STANDARD ERROR OF A MONTE CARLO DRIFT VELOCITY: TWO-VELOCITY MODEL

Question

Electrons in 4H-SiC drift in a constant, uniform field of 500 kV/cm. A simulation follows M = 5000 independent carriers for a time T = 20 ps after the steady state has been reached. The drift velocity is estimated by averaging the velocity over all carriers and over the whole time T.

Replace the transport along the field by the smallest random model with a nonzero diffusion coefficient. Find the variance V of the estimate in closed form, compare it with the general statement V = 2D/(MT), and evaluate both.

Model and conventions

The x axis points along the electron drift, opposite to the field. D is the longitudinal diffusion coefficient at the given field, defined by the growth of the variance of the displacement X along x:

   D = lim (t → ∞) Var[X(t)]/(2t).

A carrier with a single possible velocity has no velocity fluctuation, so D = 0 and V = 0. Two velocities are therefore the smallest number that gives D > 0. Let a carrier have velocity u₁ in state 1 and u₂ in state 2. It jumps from 1 to 2 at the constant rate a and from 2 to 1 at the constant rate b.

The following parameters are assumed for the given field:

   u₁ = 6 × 10⁷ cm/s,   u₂ = -1 × 10⁷ cm/s,
   a = 3 × 10¹³ s⁻¹,   b = 2 × 10¹³ s⁻¹.

The field enters through these four parameters. All velocities, diffusion coefficients and errors computed from them belong to the model. Write Γ = a + b and Δ = u₁ − u₂.

(a) Steady state and velocity correlation [4 marks]

In the steady state the jumps balance, a p₁ = b p₂, and p₁ + p₂ = 1. Hence

   p₁ = b/Γ,   p₂ = a/Γ,
   v_d = p₁u₁ + p₂u₂ = (b u₁ + a u₂)/Γ.

The deviations δv = v − v_d in the two states are p₂Δ and −p₁Δ. Their mean square is

   σ² = p₁p₂²Δ² + p₂p₁²Δ² = p₁p₂Δ² = abΔ²/Γ².

The probability P₁ of state 1 obeys dP₁/dt = −aP₁ + b(1 − P₁) = −Γ(P₁ − p₁). Every initial deviation of P₁ from p₁ thus decays as e^(−Γt). The mean velocity at time t is v_d + Δ(P₁ − p₁), so a carrier that starts with deviation δv(0) has the mean deviation δv(0)e^(−Γt) at time t. Multiplication by δv(0) and averaging over the steady state give

   C(t) = ⟨δv(0)δv(t)⟩ = σ²e^(−Γt),   t ≥ 0.

The velocity correlation time is τ = 1/Γ.

(b) Variance of the estimate [5 marks]

The time average for carrier i is wᵢ = (1/T)∫₀ᵀ vᵢ(t) dt, and its mean is v_d. Its variance is a double integral of C(|t − t′|) over the square 0 < t, t′ < T. Pairs with separation s = |t − t′| carry the weight 2(T − s) ds, so

   Var[wᵢ] = (2/T²)∫₀ᵀ (T − s)C(s) ds.

For the exponential correlation the integral is

   ∫₀ᵀ (T − s)e^(−Γs) ds = T/Γ − (1 − e^(−ΓT))/Γ².

The estimate is w = (1/M)Σwᵢ. The carriers are independent, so the variances add and V = Var[wᵢ]/M:

   V = [2σ²/(ΓMT)] g(ΓT),   g(y) = 1 − (1 − e^(−y))/y.

(c) Diffusion coefficient and comparison [5 marks]

The displacement of one carrier in time T is X = T wᵢ, so Var[X] = T² Var[wᵢ] = (2σ²T/Γ) g(ΓT). Since g(y) → 1 for y → ∞, the definition of D gives

   D = σ²/Γ = abΔ²/Γ³.

The variance of the estimate becomes

   V = [2D/(MT)] g(ΓT).

For ΓT → ∞ at fixed M, the ratio of V to 2D/(MT) tends to 1. At finite T the model gives a smaller variance than 2D/(MT), because (1 − e^(−y))/y is positive. The relative deficit is below 1/(ΓT).

In the opposite limit ΓT → 0, g(ΓT) → ΓT/2 in leading order and V → σ²/M. This is the variance of a single snapshot of M carriers.

T is varied in the plot of the standard error √V, with M = 5000 and the assumed velocities and jump rates held fixed. The closed form stays near the snapshot value σ/√M at short times and joins √[2D/(MT)] at long times. The two limiting lines cross at T = 2τ = 40 fs, where the closed form lies below both.

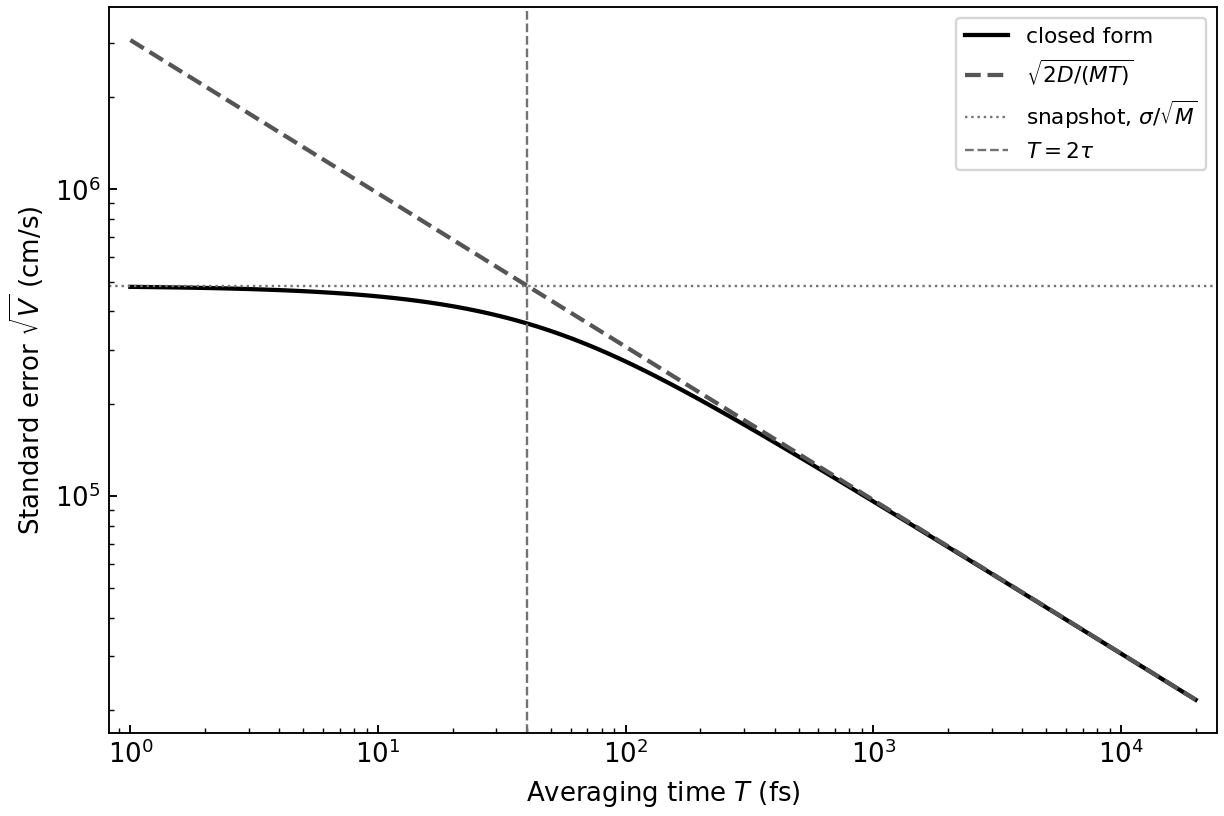

The long-time result does not depend on the two-velocity assumption. For any stationary velocity process with an absolutely integrable C(s), part (b) gives

   MTV = 2∫₀ᵀ (1 − s/T)C(s) ds.

The integrand is bounded in magnitude by |C(s)|. By dominated convergence the right side tends to 2∫₀^∞ C(s) ds. The relation Var[X] = T² Var[wᵢ] identifies this integral with D, so MTV → 2D.

The sign of the finite-time correction depends on C(s). If s|C(s)| is integrable too, the leading correction to MTV is −(2/T)∫₀^∞ sC(s) ds. For C(s) = C₀e^(−γs)cos(2γs), with C₀ and γ positive, D = C₀/(5γ) and ∫₀^∞ sC(s) ds = −3C₀/(25γ²). The correction is then positive, whereas in the two-velocity model it is negative.

(d) Check without the correlation function [3 marks]

Let hᵢ(t) be the average of e^(kX) restricted to carriers in state i, where k is a real parameter with the dimension of inverse length. Motion and jumps give

   dh₁/dt = (−a + k u₁)h₁ + b h₂,
   dh₂/dt = a h₁ + (−b + k u₂)h₂.

The larger eigenvalue of this system is

   λ(k) = ½{−Γ + k(u₁ + u₂) + √[Γ² + 2k(b − a)Δ + k²Δ²]}.

At k = 0 the eigenvalues are 0 and −Γ. They remain separate near k = 0, so ln(h₁ + h₂) grows at the rate λ(k) at long times. Its first and second derivatives at k = 0 are the mean and the variance of X. Therefore

   λ′(0) = (b u₁ + a u₂)/Γ = v_d,
   λ″(0) = 2abΔ²/Γ³ = 2D.

The variance of X grows at the rate 2D, in agreement with part (c).

(e) Numerical result [4 marks]

The assumed parameters give

   p₁ = 0.400,   p₂ = 0.600,
   v_d = 1.80 × 10⁷ cm/s,
   σ = 3.43 × 10⁷ cm/s,
   τ = 20 fs,
   D = 23.5 cm²/s,
   ΓT = 1000.

The two variances and their square roots are

   general statement, 2D/(MT):
      variance 4.7040 × 10⁸ cm²/s²
      standard error 21689 cm/s

   closed form of the model:
      variance 4.6993 × 10⁸ cm²/s²
      standard error 21678 cm/s

The closed-form variance lies 0.100 % below 2D/(MT). The standard error is 0.120 % of the drift velocity.

Inserting D = σ²τ into the general statement gives V = σ²/N, with N = MT/(2τ). The run is therefore worth N = 2.50 × 10⁶ independent velocity readings. A single snapshot would have the standard error σ/√M = 4.85 × 10⁵ cm/s.

(f) Velocities recorded at separate instants [4 marks]

Suppose the program stores the velocity of each carrier every δt = 5 fs and averages the n = T/δt = 4000 readings. With q = e^(−Γδt), two readings m steps apart have the covariance σ²qᵐ. There are n − m such pairs, so the variance of the estimate is

   V_n = [σ²/(n²M)] [n + 2Σ(n − m)qᵐ],   m = 1, …, n − 1.

Summing the series gives

   V_n = [σ²/(nM)] {(1 + q)/(1 − q) − 2q(1 − qⁿ)/[n(1 − q)²]}.

For n → ∞ at fixed δt the second term in braces vanishes. With z = Γδt/2, the first term is coth z, and

   V_n/[2D/(MT)] → z coth z.

This ratio tends to 1 for δt → 0. It exceeds 1 for z > 0, because tanh z < z. At the stated interval z coth z = 1.0052.

The full expression gives a standard error of 21734 cm/s. Treating all nM readings as independent would give σ/√(nM) = 7670 cm/s, which is too small by a factor of 2.83.

(g) Error bar from the run and required duration [3 marks]

The error can be estimated without a separate value of D. Form the sample variance of the M carrier averages,

   S² = Σ(wᵢ − w)²/(M − 1).

For independent carriers with equal variance, the mean of S² is Var[wᵢ]. Thus S²/M is an unbiased estimate of V. In the two-velocity model the mean of TS²/2 is D g(ΓT), which tends to D for ΓT → ∞.

For a required relative standard error r = √V/v_d, the general statement gives

   T_r = 2D/(M r² v_d²).

With r = 0.1 % and the same M, the model requires T_r = 29.0 ps. This is longer than the given run. Halving r at fixed M multiplies the required time by 4.

Final answer

   V = [2D/(MT)] [1 − (1 − e^(−ΓT))/(ΓT)] → 2D/(MT) for ΓT → ∞,

with D = abΔ²/Γ³. For the given run and the assumed parameters, the estimate has a standard error of 2.17 × 10⁴ cm/s about the model drift velocity of 1.80 × 10⁷ cm/s.